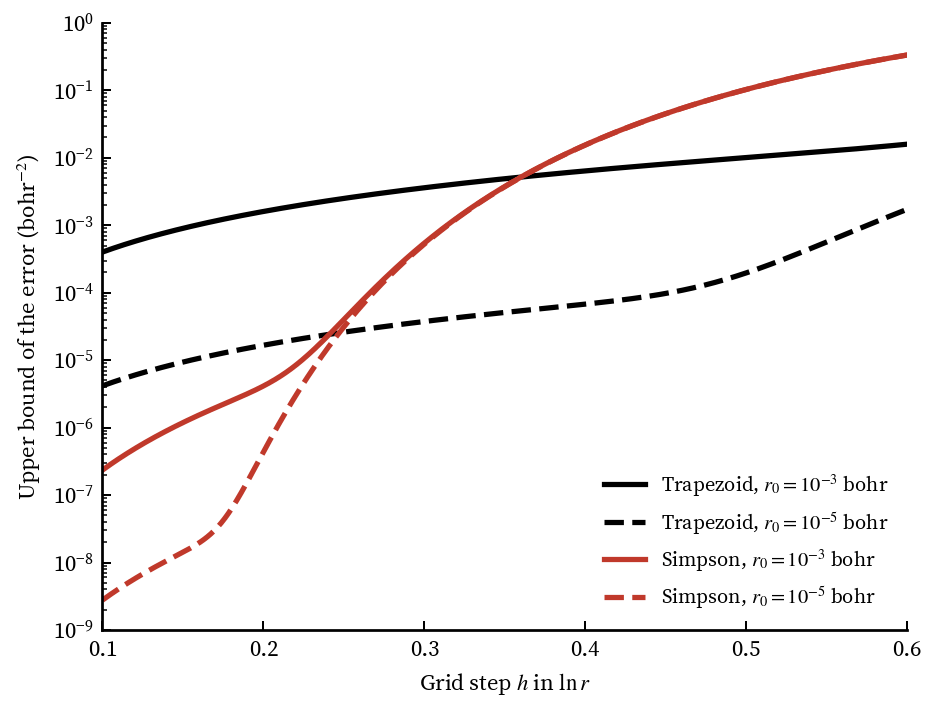

> I need ⟨r⁻²⟩ for a hydrogen-like 2s orbital (Z = 10, exact value 25 bohr⁻²) on a logarithmic grid. Which rule and which first radius $r_0$ should I choose?

Fix your tolerance first, then compare the number of intervals, not $h$. A smaller $r_0$ means a longer grid. Out to 8 bohr,

$$N\approx\frac{\ln(8\ \text{bohr}/r_0)}{h},$$

so the numerator is 9.0 for $r_0=10^{-3}$ bohr and 13.6 for $10^{-5}$ bohr. Draw a horizontal line at your tolerance, read $h$ where it meets each curve, and divide.

- **$10^{-4}$ bohr⁻²: trapezoid, $r_0=10^{-5}$.** The black dashed curve allows $h\approx0.45$, so $N\approx30$. Solid red allows about 0.27, so $N\approx33$. It's a narrow win.
- **$10^{-5}$ bohr⁻²: Simpson, $r_0=10^{-3}$.** Read the same two curves one decade lower. Simpson now needs only about half as many intervals as the trapezoid.
- **$10^{-7}$ bohr⁻²: Simpson, $r_0=10^{-5}$.** Find $h$ on the red dashed curve; you should get $N$ in the low seventies. Solid red is still above the line at $h=0.1$, where it already costs 90 intervals.

Round $N$ up, to an even number for Simpson.

The winner changes because two errors compete. One comes from the grid's inner end and shrinks with $r_0$. The other is aliasing, which depends on $h$ alone. Where the red curves merge, aliasing has taken over, and a smaller $r_0$ buys only extra points. Simpson gets there at a smaller $h$ because its alternating weights bring in the aliasing error of a grid with step $2h$.

These are bounds for the worst placement of the grid points, with the integral from 0 to $r_0$ already added analytically. With the trapezoid you can do better here, because you know the integrand's power series at the nucleus, $\sum_k a_kr^k$. Replace that integral by

$$\sum_{k\ge0}a_kr_0^{k+1}\,\frac h2\coth\frac{(k+1)h}{2},$$

which also cancels the end-point error. Summed to convergence at $r_0=10^{-3}$ bohr and $h=0.25$, it leaves about $10^{-12}$ bohr⁻², with just 36 intervals.